DIRECT-IMAGE WIDTH OF A SCREW DISLOCATION IN X-RAY TOPOGRAPHY

Result

A straight screw dislocation lies parallel to the diffraction vector g in a crystal plate set for symmetric Laue (transmission) diffraction. Its direct image has the width

  W = |g·b| Λ / π.    (1)

Here b is the Burgers vector, |g| = 1/d with d the spacing of the reflecting planes, and Λ is the Pendellösung length. The image edge is placed where the local tilt of the reflecting planes equals half the Darwin width. W runs from the outer edge on one side of the line to the outer edge on the other.

Two derivations follow. The first works with angles and the dispersion surface. The second follows wave amplitudes through the depth of the crystal.

1. Conventions and geometry

Axes. z points along the inward surface normal, y along g, and x normal to the plane of incidence. The dislocation runs along y at a fixed depth. ζ is the depth measured from the line, and r² = x² + ζ².

Waves. A plane wave is exp(2πi k·r), with vacuum wavenumber K = 1/λ. The Bragg angle θ obeys λ/d = 2 sin θ. The incident and reflected directions are

  s₀ = cos θ ẑ − sin θ ŷ,  s_h = cos θ ẑ + sin θ ŷ.    (2)

Their difference times K is (2 sin θ/λ) ŷ = ŷ/d = g. A small angle δ measures the departure of the incident glancing angle from θ.

Crystal. Absorption is left out and the polarisation is σ, with the electric field along x. The susceptibility contains its mean χ₀ and the two Fourier components for g and −g. Without absorption these are complex conjugates, so a shift of the origin along g makes both equal to the positive number χ = |χ_h|. The scalar wave equation is

  ∇²D + 4π²K²[1 + χ(r)]D = 0.    (3)

The mean wavenumber inside is k = K√(1 + χ₀). Corrections of relative order χ₀ to prefactors and directions are dropped.

Pendellösung length. For this geometry

  Λ = λ cos θ / χ.    (4)

Both routes show that Λ is the depth period of the intensity exchange at the exact Bragg angle.

Darwin width. The half width w is the value of |δ| at which the reflected intensity of a perfect crystal, averaged over thickness, has fallen to half its peak. The full Darwin width is twice w.

Dislocation. In a dot product b is the vector; elsewhere b is its length. For an infinite, elastically isotropic body the displacement is along y:

  u_y = bφ/(2π), with φ the azimuth about the line and tan φ = ζ/x.    (5)

With N = |g·b| = b/d, this gives g·u = Nφ/(2π). Reversing the Burgers vector reverses the sign of g·u and leaves every width below unchanged.

Edge criterion. The incident beam contains a range of δ wide enough to cover the reflection curves of the material at the edge. Distorted material then reflects rays that the perfect crystal does not take up, and these rays form the direct image. A piece of material belongs to the image region if the centre of its own reflection curve is displaced from δ = 0 by more than w. The image edge is the largest |x| at which the displacement equals w at some depth.

The reflected rays travel in planes of constant x. With the recording plate close behind the crystal, and deflections out of these planes left out, the image has the same extent along x as the region that produces it.

2. First derivation: tilted planes and the dispersion surface

Step 1. The local diffraction vector

The reflecting planes of the deformed crystal are surfaces on which g·(r − u) is an integer. Their local diffraction vector is therefore g + Δg, with Δg = −∇(g·u). Differentiating φ gives

  Δg_x = Nζ/(2πr²),  Δg_y = 0,  Δg_z = −Nx/(2πr²).    (6)

The vector Δg is perpendicular to g and has length N/(2πr). To first order the planes keep their spacing and turn through the angle Nd/(2πr) = b/(2πr).

Step 2. The part of the tilt that shifts the Bragg angle

For an incident direction s, reflection by the local planes requires |Ks + g + Δg| = K, or

  2(Ks)·(g + Δg) + |g + Δg|² = 0.    (7)

At Δg = 0 this holds for s = s₀. Changing the glancing angle by δ changes s·g by −δ cos θ/d. The first-order terms of (7) are

  −2δK cos θ/d + 2(Ks₀ + g)·Δg = 0.

Since Ks₀ + g = Ks_h, the component of Δg along the reflected beam is the one that matters. Here s_h·Δg = cos θ Δg_z, so the local reflection curve is centred at

  δ_c = d Δg_z = −b x/(2πr²).    (8)

The component Δg_x turns the planes about the surface normal and does not shift the Bragg angle to first order. At fixed x the size of δ_c is largest at ζ = 0, where the whole tilt acts:

  max |δ_c| = b/(2π|x|).    (9)

Step 3. The dispersion surface

In a perfect crystal, insert into (3) the two waves D₀ exp(2πi k₀·r) and D_h exp(2πi k_h·r), with k_h = k₀ + g. To leading order the result is

  2ξ₀D₀ = KχD_h,  2ξ_hD_h = KχD₀,    (10)

where ξ₀ = |k₀| − k and ξ_h = |k_h| − k. Measure k₀ from ks₀ and k_h from ks_h by the common offset pŷ + κẑ. Then

  ξ₀ = κ cos θ − p sin θ,  ξ_h = κ cos θ + p sin θ.

Both equations (10) have a non-zero solution if ξ₀ξ_h = K²χ²/4. This is a hyperbola in p and κ. At p = 0 its branches are separated along z by Kχ/cos θ = 1/Λ, so two waves from the two branches beat with the depth period Λ.

Define η = 2Λp tan θ. Dividing (10) by Kχ and using (4) gives

  (2Λκ − η)D₀ = D_h,  (2Λκ + η)D_h = D₀,

with the solutions

  2Λκ = ±√(1 + η²),  ρ± = D_h/D₀ = ±√(1 + η²) − η.    (11)

The two amplitude ratios satisfy ρ₊ρ₋ = −1.

Step 4. The half width

At the entrance surface the total D₀ is 1 and the total D_h is 0. The branches therefore carry incident amplitudes 1/(1 + ρ±²). Averaging over a whole number of beat periods removes their interference term, and the reflected intensity is the sum over the branches:

  ρ₊²/(1 + ρ₊²)² + ρ₋²/(1 + ρ₋²)² = 1/[2(1 + η²)].    (12)

The two terms are equal because ρ₋ = −1/ρ₊, and each follows from ρ₊ + 1/ρ₊ = 2√(1 + η²). The peak is at η = 0 and half the peak is at |η| = 1.

The wavevector component along the surface is continuous. An incident wave turned by δ has p = −Kδ cos θ, so

  |η| = 2ΛK sin θ |δ| = Λ|δ|/d.

Setting |η| = 1 gives

  w = d/Λ.    (13)

The full Darwin width is twice this.

Step 5. The image edge

By (9) and (13), the outermost point at which the displacement reaches w satisfies

  b/(2π|x|) = d/Λ,  so |x| = bΛ/(2πd) = NΛ/(2π).

The field has the same size on both sides of the line. The total width is twice this distance, W = NΛ/π, which is (1).

3. Second derivation: amplitudes followed through the depth

This route keeps the incident direction fixed at δ = 0 and asks how well the distorted material reflects that wave. A reflection curve centred at δ_c passes through half its maximum at δ = 0 exactly when |δ_c| = w. The edge criterion can therefore be read at δ = 0: the edge lies where the thickness-averaged reflected intensity is half that of undistorted material. No tilt angle and no value of w is needed.

Step 1. Equations for the amplitudes

In the deformed crystal the susceptibility component belonging to g becomes χ exp[2πi g·(r − u)], and that belonging to −g becomes its complex conjugate. Write the field as

  D = D₀(r) exp(2πi ks₀·r) + D_h(r) exp(2πi ks_h·r),

with amplitudes that change slowly over a wavelength. Insert it into (3), drop second derivatives of the amplitudes, and collect the terms that travel along each direction:

  s₀·∇D₀ = iπKχ exp(2πi g·u) D_h,
  s_h·∇D_h = iπKχ exp(−2πi g·u) D₀.    (14)

These are the Takagi–Taupin equations for this case.

Step 2. Moving the displacement into a detuning

Define F = D_h exp(2πi g·u). The exponentials cancel from the coupling terms, and the derivative of the new factor adds one term:

  s₀·∇D₀ = iπKχF,
  s_h·∇F = iπKχD₀ + 2πi [s_h·∇(g·u)] F.    (15)

The displacement does not depend on y, so s_h·∇(g·u) = cos θ G with

  G = ∂(g·u)/∂ζ = N x/(2πr²).    (16)

The number G counts how many lattice-phase cycles are gained per unit depth.

Step 3. Solution for a locally uniform gradient

Treat the incident wave as uniform along the surface and G as constant in the piece of material considered. The amplitudes then depend on depth alone. Let t be the depth travelled inside this piece. Dividing (15) by cos θ and using Kχ/cos θ = 1/Λ gives

  dD₀/dt = (iπ/Λ)F,
  dF/dt = (iπ/Λ)D₀ + 2πiG F.    (17)

With D₀ = 1 and F = 0 at t = 0, and S = √(G² + 1/Λ²), the solution is

  D₀ = exp(iπGt) [cos(πSt) − i(G/S) sin(πSt)],
  F = exp(iπGt) · i sin(πSt)/(ΛS).    (18)

Substitution confirms both equations, and |D₀|² + |F|² = 1 at every depth. The reflected intensity is

  |F|² = sin²(πSt)/(1 + G²Λ²).    (19)

For G = 0 the energy passes completely to the reflected wave and back within the depth Λ. The phase gradient lowers the largest transferred fraction to 1/(1 + G²Λ²). The average over whole periods is half of that fraction, so peak and average fall by the same factor.

Step 4. The image region and its edge

The reflected intensity is half the undistorted value where |G|Λ = 1. With (16) this is

  x² + ζ² = q|x|,  q = NΛ/(2π).    (20)

In a cross-section normal to the dislocation these are two circles of diameter q. They touch at the line, one on each side. Inside them |G| exceeds 1/Λ. The outermost points are x = ±q at ζ = 0, so

  W = 2q = |g·b| Λ / π.

This is (1) again.

Equation (20) also gives the depth of image-forming material at each lateral position. A column at |x| < q cuts a chord of length 2√[|x|(q − |x|)]. The chord is zero at the outer edge and at x = 0, and reaches q at |x| = q/2. At x = 0, above and below the line, the planes are turned about the surface normal, which by (8) leaves the Bragg angle unchanged.

4. Worked case: 220 topograph of a model crystal with the diamond lattice

The photon energy is 15000 eV. The model has an assumed cubic lattice parameter of 0.36 nm and an assumed |χ_h| of 2 × 10⁻⁶. The Burgers vector is taken as (a/2)[110], parallel to g = 220. The numbers below belong to this model.

For 220 the spacing is d = a/√8, and the Burgers vector has length b = a/√2. Hence |g·b| = b/d = 2.

  Wavelength λ: 0.0827 nm
  Plane spacing d: 0.127 nm
  Bragg angle θ: 18.9°
  Pendellösung length Λ: 39.1 µm
  Half Darwin width w = d/Λ: 3.26 µrad
  Length of the Burgers vector b: 0.255 nm
  Image width W: 24.9 µm

To check the arithmetic, take the distance from the line to one edge, which is 12.4 µm. The tilt b/(2πr) at that distance is 3.26 µrad, equal to the half Darwin width in the list.

At the depth of the dislocation, ζ = 0, the shift |δ_c| falls to w exactly at the image edge; at ζ = 4 µm it falls below w closer to the line, and at ζ = 8 µm it stays below w throughout. The curves show |δ_c| from (8) against |x| for these three depths, with the photon energy held at 15000 eV, the lattice parameter at 0.36 nm and |χ_h| at 2 × 10⁻⁶.

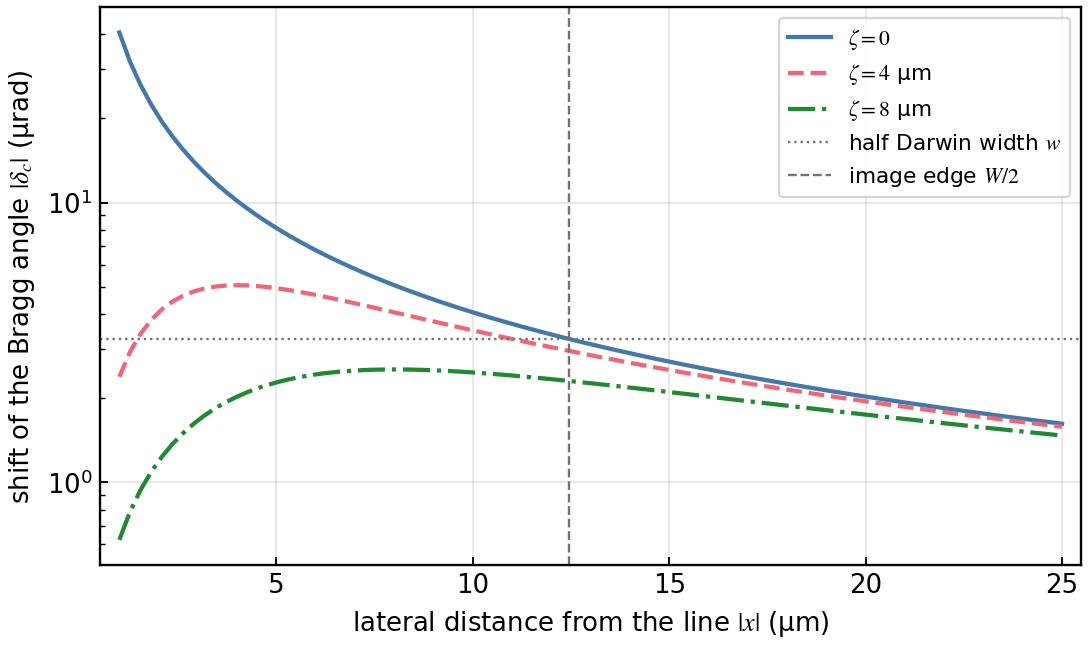

5. Two equivalent forms and a change of energy

Replacing Λ by d/w gives

  W = b/(πw).    (21)

A narrower reflection curve therefore gives a wider image for the same Burgers vector. Replacing Λ by (4), with λ/d = 2 sin θ, gives

  W = b sin 2θ/(π|χ_h|).    (22)

Exercise. Keep the reflection and the dislocation, and raise the photon energy to 30000 eV. Assume that |χ_h| is proportional to λ², which holds for a structure factor that does not change with energy. What happens to the width?

Answer. At fixed d, sin θ is proportional to λ. By (22), W is then proportional to cos θ/λ. Halving the wavelength doubles 1/λ and increases cos θ, so the width more than doubles. For the model the new width is 51.9 µm, larger than the first by the factor 2.09.

6. What each route assumes

Premises of both routes

• The dislocation is straight, parallel to g and to the surface, and has the displacement field of an infinite isotropic body. Relaxation at the plate surfaces is left out.
• Two waves are present, the geometry is symmetric Laue, the polarisation is σ, and there is no absorption.
• Strains and susceptibilities enter to first order.
• Each piece of material reflects like a uniform crystal with the local value of the lattice distortion.
• The edge is set by half the Darwin width, defined at half maximum of the thickness-averaged reflection curve.

Premises of the first route

• Each piece of material is described by a plane-wave reflection curve, shifted by δ_c but unchanged in width.
• The Bragg condition is linearised in the tilt.
• The half width comes from two dispersion branches whose interference is averaged out over thickness.

Premises of the second route

• The amplitudes vary slowly over a wavelength, so their second derivatives are dropped.
• The amplitudes vary with depth alone within the piece considered; their derivatives along the surface are dropped.
• The phase gradient G is constant in that piece. The half-maximum condition can be read from either the peak or the average of (19).

What the shared local premise means for W

The circles in (20) have the diameter q = |g·b|Λ/(2π). For |g·b| = 2 this is Λ/π, shorter than one Pendellösung period, and G varies within that distance. Equation (19), which takes G as constant, therefore serves here as a local criterion. Equation (1) gives the width set by the stated edge criterion. It is not the half-height width of a calculated intensity profile, which would require solving (14) with the full displacement field (5).